\section*{How much silicide is lost when the unreacted metal is stripped?}

\subsection*{Question}

In a self-aligned silicide process, titanium is deposited over the whole wafer and annealed, so that TiSi$_2$ forms where the metal lies on silicon. The unreacted Ti and the TiN are then removed in a solution of ammonia and hydrogen peroxide. I want to allow for a slow attack of this solution on the silicide, and I have been given the rule that the silicide loss is at most $h(1+u)(1+o)/S$. Here $h$ is the nominal metal thickness, $u$ the fractional thickness excess, $o$ the fractional overetch and $S$ the metal-to-silicide etch-rate selectivity.

Why does the whole metal thickness enter, when I would expect the silicide to be exposed just during the overetch? What is $S$ if there are two different layers to remove? And is the selectivity that the rule demands for an allowed loss necessary, or merely sufficient?

\subsection*{Answer}

The rule is the silicide etch rate multiplied by the whole time in the bath. The seven problems below derive it and apply it to a Ti/TiN stack, under the following premises.

\begin{enumerate}
\item Etching is isotropic, with a rate that is constant in time and uniform within each material. This means that the liquid reaches a point of the solid after the least travel time $\int ds/R$ over all paths from the initial liquid surface to that point, where $R$ is the etch rate of the material along the path.
\item The metal etches at the rate $R_m$ and the silicide at the rate $R_s$, both measured as thickness per time, with $R_m>R_s>0$. The dielectric is not etched. The word ``metal'' covers everything that has to be stripped, nitride included.
\item All parts of the wafer enter the bath at time zero and leave it together at time $t$.
\item The loss $\Delta$ is the recession of a flat silicide face along its normal, away from its edges. Any metal covering such a face is laterally uniform, and the silicide is thicker than the loss.
\end{enumerate}

The selectivity is defined as the ratio of the thickness rates,
\begin{equation}
S=\frac{R_m}{R_s}.
\label{eq:S}
\end{equation}
Problems 1 to 5 treat a metal made of one material.

\subsubsection*{Problem 1. The time in the bath}

Define the etch depth of a point in the metal as the length of the shortest path through the metal from the initial liquid surface to that point. Let the largest etch depth on the wafer be $h(1+u)$, with $u\ge0$; for a flat film this is its greatest thickness. The overetch $o\ge0$ is the time added after clearing, as a fraction of the clearing time. Find the time in the bath and the depth of metal that this time could remove. By what fraction may the metal rate fall short of $R_m$ before a residue remains?

\paragraph{Solution.}
By premise 1, the last metal to go is that with the largest etch depth. The clearing time and the time in the bath are therefore
\begin{equation}
t_c=\frac{h(1+u)}{R_m},\qquad t=(1+o)\,t_c .
\label{eq:time}
\end{equation}
In the time $t$ the bath could remove metal to the depth
\begin{equation}
H=R_m t=h(1+u)(1+o).
\label{eq:H}
\end{equation}
The two margins multiply because the overetch is referred to the clearing time of the deepest point.

If the true rate is $(1-\delta)R_m$ while $t$ is kept, the depth reached is $(1-\delta)H$. The metal still clears if $(1-\delta)(1+o)\ge1$, that is, if $\delta\le o/(1+o)$.

\subsubsection*{Problem 2. The loss under a given cover, and its bound}

A silicide face starts under a metal cover of thickness $c\ge0$. Find its loss and the largest value that this loss can take. Show that the bound survives if the rates vary between known limits.

\paragraph{Solution.}
The cover is gone at the time $c/R_m$. If this is later than $t$, the silicide is not touched. Otherwise it recedes for the rest of the time:
\begin{equation}
\Delta=\int_{c/R_m}^{t}R_s\,d\tau=\frac{R_s}{R_m}\,(R_m t-c).
\end{equation}
With \eqref{eq:S} and \eqref{eq:H}, the two cases combine into
\begin{equation}
\Delta(c)=\frac{\max(0,\,H-c)}{S}.
\label{eq:loss}
\end{equation}
This function does not increase with $c$, so its largest value lies at $c=0$:
\begin{equation}
\boxed{\;\Delta\le\Delta_{\max}=R_s t=\frac{h(1+u)(1+o)}{S}\;}
\label{eq:bound}
\end{equation}
Equality holds for silicide that is bare from the start. Without information about the cover, the bound therefore cannot be lowered.

Exposure during the overetch alone corresponds to a cover as thick as the deepest metal, $c=h(1+u)$. Equation \eqref{eq:loss} then gives
\begin{equation}
\Delta=\frac{h(1+u)\,o}{S}=\frac{o}{1+o}\,\Delta_{\max}.
\end{equation}
The time, however, is set by the deepest metal anywhere on the wafer, including that on the dielectric, where none has been turned into silicide. The cover on the silicide is whatever metal, nitride included, lies over it after the anneal. If all the metal over the silicon becomes silicide and no nitride covers it, $c=0$. Such a face is etched during the whole time that the metal elsewhere takes to clear. This is why the whole thickness enters \eqref{eq:bound}.

Now let the rates vary with place and time, the metal rate being at least $R_m$ and the silicide rate at most $R_s$. No path through the metal takes longer than before, so the time \eqref{eq:time} still clears it. The silicide recedes at no more than $R_s$ for no longer than $t$. Hence \eqref{eq:bound} still holds, provided that $S$ is the lowest metal rate divided by the highest silicide rate. From here on the rates are again constant and uniform.

\subsubsection*{Problem 3. The minimum selectivity and the time window}

The loss must not exceed an allowed value $\Delta_a>0$ on any face. Let $c$ now be the thinnest cover that occurs. Find the condition on $S$, and find the range of times that both clear the metal and respect the allowed loss.

\paragraph{Solution.}
The face with the thinnest cover loses most. By \eqref{eq:loss}, the requirement $\Delta\le\Delta_a$ is equivalent to
\begin{equation}
S\ge\frac{H-c}{\Delta_a},
\label{eq:Sc}
\end{equation}
which imposes nothing if $c\ge H$. The right-hand side is largest at $c=0$, where it equals
\begin{equation}
\boxed{\;S_{\min}=\frac{h(1+u)(1+o)}{\Delta_a}\;}
\label{eq:Smin}
\end{equation}
For the time \eqref{eq:time}, the condition $S\ge S_{\min}$ is thus sufficient for any cover, and it is also necessary if some silicide is bare at the start. A guaranteed cover $c<H$ lowers the required selectivity by the factor $1-c/H$.

Clearing sets the earliest time at which the wafer may leave the bath. The latest time is the moment of first exposure plus the time needed to remove $\Delta_a$ of silicide:
\begin{equation}
\frac{h(1+u)}{R_m}\le t\le\frac{c}{R_m}+\frac{\Delta_a}{R_s}.
\label{eq:window}
\end{equation}
Dividing the upper limit by $t_c$ gives the largest permitted overetch,
\begin{equation}
o_{\max}=\frac{S\Delta_a+c}{h(1+u)}-1 .
\label{eq:omax}
\end{equation}
If $o_{\max}$ is negative, no time satisfies both demands. Multiplying both rates by a common factor divides both limits in \eqref{eq:window} by that factor. It leaves $o_{\max}$ and the loss at a given overetch unchanged.

\subsubsection*{Problem 4. The allowed loss from the sheet resistance}

The silicide has the initial thickness $d$ and a uniform resistivity $\rho$ that does not change as it is thinned. Take the lateral current to flow entirely in the silicide. The strip may raise the sheet resistance by at most the fraction $\varepsilon>0$. Find $\Delta_a$ and $S_{\min}$.

\paragraph{Solution.}
The sheet resistance is $\rho/d$ before the strip and $\rho/(d-\Delta)$ after it. Its fractional rise is
\begin{equation}
r=\frac{d}{d-\Delta}-1=\frac{\Delta}{d-\Delta}.
\label{eq:rise}
\end{equation}
This grows with $\Delta$ for $0\le\Delta<d$, so $r\le\varepsilon$ is equivalent to $\Delta\le\Delta_a$ with
\begin{equation}
\Delta_a=\frac{\varepsilon}{1+\varepsilon}\,d .
\label{eq:Da}
\end{equation}
Inserting this in \eqref{eq:Smin} gives
\begin{equation}
S_{\min}=\frac{h}{d}\,(1+u)(1+o)\,\frac{1+\varepsilon}{\varepsilon}.
\label{eq:Ssheet}
\end{equation}
The resistivity has dropped out, and the thicknesses enter through their ratio. Scaling metal and silicide by the same factor leaves $S_{\min}$, the selectivity required for bare silicide, unchanged. Halving $d$ at fixed $h$, $u$, $o$ and $\varepsilon$ doubles $S_{\min}$.

\subsubsection*{Problem 5. The thickness excess in a corner}

Two flat dielectric walls meet in a concave corner, as at the foot of a gate spacer. Treat them as half-planes that enclose an opening of angle $\theta$, with $0<\theta<\pi$. A conformal film of thickness $h'$ fills those points of the opening that lie within $h'$ of at least one wall plane. The thickness $h'$ can be as large as $h(1+v)$, where $v\ge0$ is the deposition tolerance. Find $u$.

\paragraph{Solution.}
Work in the cross-section, with the origin at the corner, and let $\mathbf e$ be the unit vector along the bisector of the opening. A displacement $s\,\mathbf e$ increases the distance from each wall plane by $s\sin(\theta/2)$. The region initially filled by liquid is therefore the opening itself, shifted by $a\,\mathbf e$, where
\begin{equation}
a=\frac{h'}{\sin(\theta/2)}.
\end{equation}
Any point of the film, when shifted by $a\,\mathbf e$, lands in the liquid. No etch depth can then exceed $a$.

To see that the value $a$ is reached, write a point of the liquid as $a\,\mathbf e+\mathbf b$, with $\mathbf b$ in the opening. Since $\theta<\pi$, we have $\mathbf e\cdot\mathbf b\ge0$, and the squared distance of this point from the origin obeys
\begin{equation}
|a\,\mathbf e+\mathbf b|^2=a^2+2a\,\mathbf e\cdot\mathbf b+|\mathbf b|^2\ge a^2 .
\end{equation}
The metal at the origin thus has the etch depth $a$. Now take a surface made of flat parts and isolated corners: only two walls meet at each corner, and the corners are so far apart that the film closes no gap and the walls of each act as half-planes. With $\theta$ the smallest opening angle, it follows that
\begin{equation}
1+u=\frac{1+v}{\sin(\theta/2)}.
\label{eq:u}
\end{equation}
A right angle gives $1+u=\sqrt2\,(1+v)$. Even a film with no thickness variation then has $u=\sqrt2-1=0.414$, so the excess in \eqref{eq:bound} has to include the geometry as well as the deposition tolerance.

\subsubsection*{Problem 6. Two layers with different rates}

The metal now consists of an upper layer 1 and a lower layer 2, both conformal, on a surface whose corners are isolated in the sense of Problem 5 for the whole stack. They have nominal thicknesses $h_i$, greatest thicknesses $(1+v)h_i$ and rates $R_i>R_s$. Define
\begin{equation}
h=h_1+h_2,\qquad w_i=\frac{h_i}{h},\qquad S_i=\frac{R_i}{R_s}.
\end{equation}
Find a time that clears the stack and the selectivity for which \eqref{eq:bound} holds with that time. Compare it with the arithmetic mean of the $S_i$, and find what each layer must satisfy.

\paragraph{Solution.}
From any point of the stack in a corner, follow the direction of the bisector to the liquid. By \eqref{eq:u}, this path runs through layer $i$ for a length of at most $(1+u)h_i$. On a flat part the path along the normal obeys the same limit. The least travel time cannot exceed the time along these paths, so the stack is cleared no later than
\begin{equation}
t_c=(1+u)\left(\frac{h_1}{R_1}+\frac{h_2}{R_2}\right).
\label{eq:tc2}
\end{equation}
We adopt this upper limit as the planned clearing time and keep $t=(1+o)t_c$. All conditions that follow refer to this planned time.

Equation \eqref{eq:tc2} has the form \eqref{eq:time} with $R_m=h/(h_1/R_1+h_2/R_2)$. The bound $R_s t$ therefore has the form \eqref{eq:bound}, with the thickness-weighted harmonic mean as the selectivity:
\begin{equation}
\frac1S=\frac{w_1}{S_1}+\frac{w_2}{S_2},\qquad
\Delta_{\max}=(1+u)(1+o)\left(\frac{h_1}{S_1}+\frac{h_2}{S_2}\right).
\label{eq:harm}
\end{equation}

For the arithmetic mean $S_A=w_1S_1+w_2S_2$, multiplying out and using $w_1+w_2=1$ gives
\begin{equation}
\frac{S_A}{S}=1+w_1w_2\,\frac{(S_1-S_2)^2}{S_1S_2}.
\label{eq:arith}
\end{equation}
Whenever the two rates differ, $S_A$ exceeds $S$, and its use in \eqref{eq:bound} understates the loss of bare silicide.

By \eqref{eq:harm}, the condition $S\ge S_{\min}$ reads $w_1/S_1+w_2/S_2\le1/S_{\min}$. Both terms are positive, so each layer must satisfy $S_i>w_iS_{\min}$, however fast the other one etches. If layer 2 does so, the condition on layer 1 is
\begin{equation}
S_1\ge\frac{w_1}{1/S_{\min}-w_2/S_2},
\label{eq:S1}
\end{equation}
and the same holds with the indices exchanged.

Finally, a cover of thickness $c$ made of material 1 delays the exposure of the silicide by $c/R_1$. The loss becomes
\begin{equation}
\Delta(c)=\max\left(0,\;\Delta_{\max}-\frac{c}{S_1}\right).
\label{eq:cap}
\end{equation}

\subsubsection*{Problem 7. Ti and TiN on TiSi$_2$ in ammonia and peroxide}

Consider a model of this strip in which all thicknesses, rates and geometric parameters are assumed. The results are those of the model, and are not measured properties of the materials or of the solution.

On the dielectric, assume $h_1=10$~nm of TiN on top of $h_2=20$~nm of unreacted Ti, with isolated right-angled corners and a tolerance $v=0.05$. On the silicon, assume $d=50$~nm of TiSi$_2$. Assume the etch rates $R_1=0.04$~nm/s for TiN, $R_2=0.2$~nm/s for Ti and $R_s=0.004$~nm/s for TiSi$_2$. The process prescribes an overetch $o=0.3$ and allows a fractional rise in sheet resistance of $\varepsilon=0.05$.

\begin{enumerate}
\item[(a)] Find the time in the bath and the selectivity of the stack.
\item[(b)] Decide whether the bath is acceptable for bare silicide.
\item[(c)] Repeat the decision for silicide under an assumed TiN cover of $c=5$~nm.
\item[(d)] Find the single changes of overetch or of one etch rate that bring bare silicide to the allowed loss.
\end{enumerate}

\paragraph{Solution.}
(a) The nominal thickness is $h=30$~nm. On a flat area of nominal thickness, the TiN takes 250~s to clear and the Ti takes 100~s, so the thinner layer takes the larger share of the time. Equation \eqref{eq:u} gives $u=0.485$. From \eqref{eq:tc2}, the planned clearing time is $t_c=520$~s, and the time in the bath is $t=676$~s.

The layer selectivities are $S_1=10$ and $S_2=50$, with the weights $w_1=0.333$ and $w_2=0.667$. Their harmonic mean \eqref{eq:harm} is $S=21.4$.

(b) Equation \eqref{eq:H} gives $H=57.9$~nm, and the bound \eqref{eq:bound} is
\begin{equation}
\Delta_{\max}=\frac{h(1+u)(1+o)}{S}=2.70\ \mathrm{nm}.
\end{equation}
The allowed loss \eqref{eq:Da} is $\Delta_a=2.38$~nm, so that \eqref{eq:Smin}, or equivalently \eqref{eq:Ssheet}, requires
\begin{equation}
S_{\min}=24.3.
\end{equation}
The selectivity of the stack is below this value. Bare silicide attains the bound, and by \eqref{eq:rise} its sheet resistance rises by 5.71\,\%, more than is allowed. The bath is not acceptable for bare silicide at the planned time.

The arithmetic mean would give $S_A=36.7$, too large by the factor 1.71 of \eqref{eq:arith}. It would predict a loss of 1.58~nm, below $\Delta_a$, and so lead to the wrong decision.

(c) The cover protects the silicide for the first 125~s. Equation \eqref{eq:cap} gives a loss of 2.20~nm and a rise in sheet resistance of 4.61\,\%, both within the limits. The covered silicide passes although $S<S_{\min}$. The thinnest TiN cover that suffices follows from setting \eqref{eq:cap} equal to $\Delta_a$:
\begin{equation}
c=S_1\,(\Delta_{\max}-\Delta_a)=3.22\ \mathrm{nm}.
\end{equation}
This thickness must be present on every silicide face.

(d) With the rates unchanged, \eqref{eq:omax} at $c=0$ gives $o_{\max}=0.145$. Any time between 520~s and 595~s clears the stack and keeps bare silicide within the allowed loss. By Problem 1, cutting the overetch to $o_{\max}$ lowers the common shortfall of the two metal rates for which clearing is guaranteed from 23.1\,\% to 12.7\,\%.

With the overetch unchanged, $S$ has to rise to $S_{\min}$. One way is to lower the silicide rate by 11.9\,\%. Another is to raise one of the metal rates and shorten the time according to \eqref{eq:tc2}. Equation \eqref{eq:S1} then requires $S_1\ge12.0$ if the TiN rate is changed, a factor of 1.20 in that rate. If the Ti rate is changed instead, it requires $S_2\ge85.7$, the larger factor of 1.71. Each of these three changes of rate brings the selectivity of the model stack to 24.3 and limits the TiSi$_2$ loss to 2.38~nm, whatever the cover.

The time in the bath is varied in the figure, which shows the loss at the original etch rates for bare silicide, for silicide under $c=5$~nm of TiN, and for a face exposed only during the overetch. All three losses grow at the rate $R_s=0.004$~nm/s, and a cover merely delays the start. Bare silicide reaches $\Delta_a$ at 595~s, after the planned clearing time of 520~s but before the planned end at 676~s, when the other two faces are still within the allowed loss.

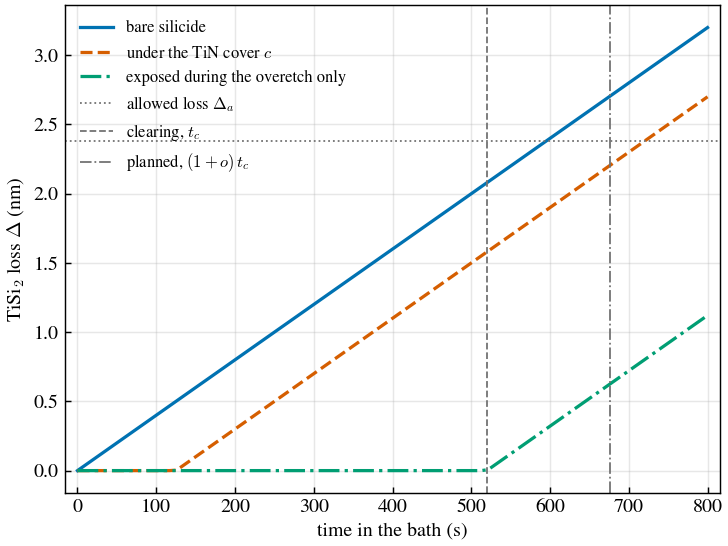

